Transmission and diffusion coefficient from the one-dimensional flux equations

1. Premises and conventions

The channel is a sheet of holes between a source at x = 0 and a drain at x = L, uniform across its width W. Densities are per unit area. Fluxes count holes per unit width and unit time. The hole charge is +q, Boltzmann's constant is k, and the temperature is T₀. The plain letter T is kept for the transmission. Hole energies are counted positive from the valence-band edge into the band.

P1. Band. The holes occupy one isotropic parabolic band of mass m, with twofold degeneracy. They move as classical particles, so probabilities add, not amplitudes.

P2. No field. The band edge has the same energy at every x. A hole keeps its velocity between collisions.

P3. Steady state. Nothing depends on time, and holes are neither generated nor removed inside the channel.

P4. Nondegenerate gas. Boltzmann statistics apply, and a collision is not blocked by the occupation of the final state.

P5. Backscattering. A hole that advances a distance |dx| along the channel is backscattered with probability |dx|/λ, independently of its past. The event reverses v_x and leaves v_y unchanged. The length λ is the same for both directions, all positions and all velocities. It is called the mean free path for backscattering, and it is measured along x, not along the trajectory.

P6. Contacts. Source and drain are reservoirs in equilibrium at T₀. Each sends into the channel the inward-moving half of its equilibrium distribution, and absorbs every hole that reaches it. The symbols n_S and n_D denote the densities that the channel would have in equilibrium with the source and with the drain, respectively.

The flux F⁺(x) moves toward the drain and the flux F⁻(x) toward the source. Both are counted as non-negative. The net flux in the +x direction is F = F⁺ − F⁻.

2. Flux supplied by a reservoir

By P1 and P4, the equilibrium velocity distribution is a product of Gaussians in v_x and v_y. Integration over v_y leaves the normalised distribution of v_x:

φ(v_x) = √(m/(2πkT₀)) exp(−m v_x²/(2kT₀)).

It is even, so half of the holes move each way. Write u = |v_x|. Then

∫₀^∞ φ(u) du = 1/2.

The first moment over one half follows from the substitution y = mu²/(2kT₀), for which u du = (kT₀/m) dy:

∫₀^∞ u φ(u) du = √(m/(2πkT₀)) · (kT₀/m) = √(kT₀/(2πm)).

The ratio of these two integrals is the mean of u over the holes moving one way. It is the unidirectional thermal velocity:

v_T = √(2kT₀/(πm)).   (1)

An equilibrium gas of density n therefore carries a flux (n/2)v_T in each direction. By P6 the fluxes entering the channel are

F⁺(0) = n_S v_T/2,   F⁻(L) = n_D v_T/2.   (2)

These are the boundary conditions, one at each end. The outgoing fluxes F⁻(0) and F⁺(L) are unknowns.

3. The flux equations

By P2 and P5, a hole keeps its value of u throughout its stay in the channel. Each value of u can thus be treated separately. Let g⁺(x,u) du and g⁻(x,u) du be the densities of holes with speed along x between u and u + du, moving toward the drain and toward the source. Their fluxes are u g⁺ du and u g⁻ du.

Take a slice from x to x + dx. The forward stream enters it at x, the backward stream at x + dx. Each stream loses the fraction dx/λ of its flux (P5), whatever the occupation of the other stream (P4). What one stream loses, the other gains (P3). Two or more reversals in the slice have a probability of order dx². To first order in dx, after cancelling the common factor u du,

g⁺(x + dx) = (1 − dx/λ) g⁺(x) + (dx/λ) g⁻(x + dx),

g⁻(x) = (1 − dx/λ) g⁻(x + dx) + (dx/λ) g⁺(x).

Form the difference g(x + dx) − g(x) in each line, divide by dx and let dx → 0:

∂g⁺/∂x = −(g⁺ − g⁻)/λ,   ∂g⁻/∂x = −(g⁺ − g⁻)/λ.   (3)

The total fluxes are F⁺ = ∫₀^∞ u g⁺ du and F⁻ = ∫₀^∞ u g⁻ du. Multiply (3) by u and integrate. Since λ does not depend on u, it comes out of the integral:

dF⁺/dx = −(F⁺ − F⁻)/λ,   (4a)

dF⁻/dx = −(F⁺ − F⁻)/λ.   (4b)

The two right sides have the same sign. The backward stream gains what the forward stream loses, which gives one change of sign. It also travels toward decreasing x, which gives a second.

4. Solution and transmission

Subtract (4b) from (4a):

dF/dx = 0.

The net flux is the same at every x. The right sides of (4a) and (4b) are then the constant −F/λ. Integrate each equation from the end at which its stream enters:

F⁺(x) = F⁺(0) − F x/λ,   (5a)

F⁻(x) = F⁻(L) + F (L − x)/λ.   (5b)

The two profiles are parallel straight lines. To fix F, subtract (5b) from (5a). The terms in x cancel:

F = F⁺(0) − F⁻(L) − F L/λ.

Collect the terms in F:

F = [λ/(λ + L)] [F⁺(0) − F⁻(L)].   (6)

No constant is left free, so (5) and (6) are the unique solution for given entering fluxes.

The transmission T is the fraction of the flux injected at the source that leaves at the drain. To isolate it, let the drain inject nothing: F⁻(L) = 0. Then F⁺(L) = F, and (6) gives

T = F⁺(L)/F⁺(0) = λ/(λ + L).   (7)

The reflection R is the fraction that returns to the source. From (5b), F⁻(0) = F L/λ, so

R = F⁻(0)/F⁺(0) = T L/λ = L/(λ + L).   (8)

Hence T + R = 1, as P3 requires. The replacement x → L − x exchanges the two streams and leaves the pair (4) unchanged, so injection from the drain has the same T and R. With injection from both sides, (2) and (6) give

F = T (v_T/2)(n_S − n_D).   (9)

Three cases follow from (7):

• L/λ → 0: T → 1. This is the ballistic limit, with flux (v_T/2)(n_S − n_D).
• L = λ: T = 1/2. Half of the injected holes return.
• L/λ → ∞: T approaches λ/L, and the flux falls as 1/L.

The fraction that crosses without any collision is a different quantity. It obeys (4a) with the gain term F⁻/λ removed, and so equals exp(−L/λ). Since exp(L/λ) > 1 + L/λ for L > 0, it is smaller than T. The difference T − exp(−L/λ) counts the holes that reach the drain after 2, 4, 6, … reversals.

5. Check by joining two sections

Place two sections in series, with transmissions T₁ and T₂ and reflections R₁ = 1 − T₁ and R₂ = 1 − T₂. A hole that crosses both passes the first section, makes j round trips between the two, and passes the second. Each round trip has probability R₁R₂. By P1 the probabilities for j = 0, 1, 2, … add to a geometric series:

T₁₂ = T₁T₂ [1 + R₁R₂ + (R₁R₂)² + …] = T₁T₂/(1 − R₁R₂).

The denominator is 1 − (1 − T₁)(1 − T₂) = T₁ + T₂ − T₁T₂. Invert and subtract 1:

1/T₁₂ − 1 = (1/T₁ − 1) + (1/T₂ − 1).   (10)

So the quantity 1/T − 1 = R/T is additive for sections in series. For a thin slice, P5 gives R/T = dx/λ to first order. Adding the slices gives 1/T − 1 = L/λ, which is (7) again.

6. From fluxes to density

Fick's law is a statement about density, so the mean speed of each stream is needed inside the channel as well as at the contacts.

The equations (3) are linear and their coefficients do not contain u. By P6 their boundary values are

g⁺(0,u) = n_S φ(u),   g⁻(L,u) = n_D φ(u).

Both carry the same factor φ(u). The pair (3) has the form of (4), whose solution is unique and linear in the boundary values. The factor φ(u) therefore persists at every x:

g⁺(x,u) = a⁺(x) φ(u),   g⁻(x,u) = a⁻(x) φ(u),

with amplitudes a⁺ and a⁻ that do not depend on u. Each stream remains half of a Maxwellian at T₀. By the integrals of section 2, the forward stream has density a⁺/2 and flux a⁺v_T/2, and likewise the backward stream. Each density is thus its flux divided by v_T, and the total is

n(x) = [F⁺(x) + F⁻(x)]/v_T.   (11)

The difference of the two fluxes gives the current. Their sum gives the density.

7. Agreement with Fick's law

Fick's law for a field-free channel with a constant diffusion coefficient D is F = −D dn/dx. In the steady state F is constant, so n is linear in x. With the ends held at the reservoir densities,

F_Fick = D (n_S − n_D)/L.   (12)

The flux equations give instead, from (7) and (9),

F = (v_T λ/2)(n_S − n_D)/(L + λ).   (13)

For n_S ≠ n_D, divide (13) by (12):

F/F_Fick = [v_T λ/(2D)] · L/(L + λ).

As L/λ → ∞ the last factor tends to 1. The two descriptions agree for long channels if, and only if, the bracket equals 1:

D = v_T λ/2.   (14)

The factor 1/2 comes from (2): half of the reservoir's holes move toward the channel, at mean speed v_T.

The same coefficient appears locally. Add (4a) and (4b) and use (11):

v_T dn/dx = −2F/λ,   so   F = −(v_T λ/2) dn/dx.   (15)

No limit was taken in (15). Under P1 to P6, Fick's law with the coefficient (14) holds at every interior point, for any L. The difference between (12) and (13) must then lie in the densities at the ends.

At the source end, write F⁺ + F⁻ = 2F⁺ − F. At the drain end, write F⁺ + F⁻ = 2F⁻ + F. With (2) and (11),

n(0) = n_S − F/v_T,   n(L) = n_D + F/v_T.   (16)

At each contact the density differs from the reservoir value by a step F/v_T, which by (9) is T(n_S − n_D)/2. The two steps take up the fraction T of the total difference. The rest falls across the channel:

n(0) − n(L) = (1 − T)(n_S − n_D).

For L/λ → ∞ the steps vanish, which justifies the end values used in (12). For L/λ → 0 the density becomes uniform at (n_S + n_D)/2.

By (15) the slope of n is −2F/(λv_T), so a step F/v_T corresponds to a distance λ/2. The straight line n(x), extended beyond the channel, reaches n_S at x = −λ/2 and n_D at x = L + λ/2. This accounts for the length L + λ in (13). Leaving out the steps overestimates the flux by the factor

F_Fick/F = 1 + λ/L.   (17)

8. Check of D without contacts

For an unbounded uniform channel in equilibrium, the Green–Kubo relation gives D as the time integral of the velocity autocorrelation:

D = ∫₀^∞ ⟨v_x(0) v_x(t)⟩ dt.

Consider holes of given u. They cover a distance ut along x in a time t. By P5 their number of reversals j has a Poisson distribution with mean b = ut/λ. Each reversal changes the sign of v_x, and the mean sign is

Σ_j (−1)^j exp(−b) b^j/j! = exp(−2b).

The autocorrelation for these holes is u² exp(−2ut/λ), and its time integral is uλ/2. The speed u has the normalised distribution 2φ(u), whose mean is v_T. Averaging gives D = v_T λ/2, in agreement with (14).

9. Current and mobility

Let ζ be the chemical potential of the holes in a reservoir, measured from the channel band edge. A state of energy ε has occupation exp((ζ − ε)/kT₀). The density of states of the band in P1 is m/(πħ²) per unit area. Integration over ε gives the equilibrium density

n = N_V exp(ζ/kT₀),   N_V = m kT₀/(πħ²).   (18)

The largest occupation, at ε = 0, is n/N_V. Premise P4 thus asks for n_S and n_D small compared with N_V.

Hold the drain at the potential −V relative to the source, with V > 0, while the band edge stays flat (P2). The drain's value of ζ then lies qV below the source's, and n_D = n_S exp(−qV/kT₀). The current from source to drain is I = qWF. From (9),

I/W = T q n_S (v_T/2) [1 − exp(−qV/kT₀)].   (19)

For a nondegenerate gas, the Einstein relation gives the low-field mobility as μ = qD/(kT₀). With (14),

μ = q v_T λ/(2kT₀),   or   λ = 2kT₀ μ/(q v_T).   (20)

The long-channel mobility and the mass therefore fix λ.

For qV/kT₀ → 0 the bracket in (19) becomes qV/kT₀. Define an apparent mobility μ_app in this limit by I/W = q n_S μ_app V/L. Then

μ_app = T μ_B,   μ_B = q v_T L/(2kT₀),

where μ_B, the ballistic mobility, is the value for T = 1. Insert 1/T = 1 + L/λ and use μ_B/μ = L/λ:

1/μ_app = 1/μ_B + 1/μ.   (21)

10. Numerical illustration: a strained germanium hole channel

Model the channel as a sheet obeying P1 to P6. Strain and confinement are represented by a single hole band with an assumed mass m = 0.1 mₑ, where mₑ is the free-electron mass, and an assumed long-channel mobility μ = 500 cm²/(V s). The results below belong to this model and are not measured properties of germanium.

The conditions are T₀ = 300 K, L = 20 nm, n_S = 5 × 10¹⁰ cm⁻² and V = 10 mV.

Statistics. The thermal voltage is kT₀/q = 25.9 mV. From (18), N_V = 1.08 × 10¹² cm⁻². The largest occupation is n_S/N_V = 0.046, below one twentieth, and Boltzmann statistics are applied as in P4.

Velocity and mean free path. Equation (1) gives v_T = 1.70 × 10⁷ cm/s. The Einstein relation gives D = 12.9 cm²/s. From (14), λ = 2D/v_T = 15.2 nm.

Transmission. With L/λ = 1.32, equations (7) and (8) give T = 0.432 and R = 0.568. Of the injected holes, the fraction 0.268 crosses without a collision, and the fraction 0.164 crosses after an even, nonzero number of reversals.

Current. The drain reservoir has n_D = 3.40 × 10¹⁰ cm⁻². With T = 1, equation (19) gives the ballistic current 2.19 A/m. With the transmission above it gives I/W = 0.944 A/m.

Densities. From (16), n(0) = 4.65 × 10¹⁰ cm⁻² and n(L) = 3.74 × 10¹⁰ cm⁻². Fick's law with these end values gives qD[n(0) − n(L)]/L = 0.944 A/m, the same current. With the reservoir densities in their place, (12) gives 1.66 A/m, too large by the factor 1 + λ/L = 1.76.

Compared with the ballistic current and with Fick's law (12), the current (19) is smaller at every channel length L, as the plot shows for fixed λ = 15.2 nm, T₀ = 300 K, n_S = 5 × 10¹⁰ cm⁻² and V = 10 mV. It approaches the ballistic value of 2.19 A/m for L ≪ λ and the 1/L line of Fick's law for L ≫ λ. The two limiting lines cross at L = λ, where each is twice the current given by the flux equations.

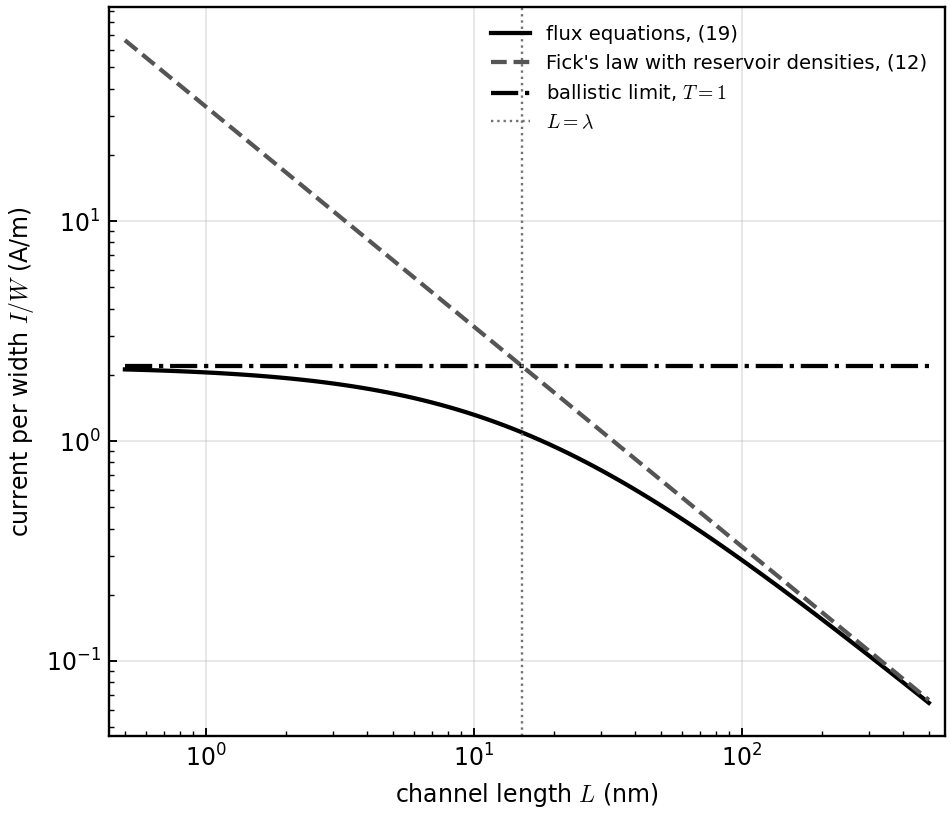

Mobility. The ballistic mobility is μ_B = 658 cm²/(V s), and (21) gives μ_app = 284 cm²/(V s). The model channel carries 43.2 % of its ballistic current, and its apparent mobility is 56.8 % of the long-channel value.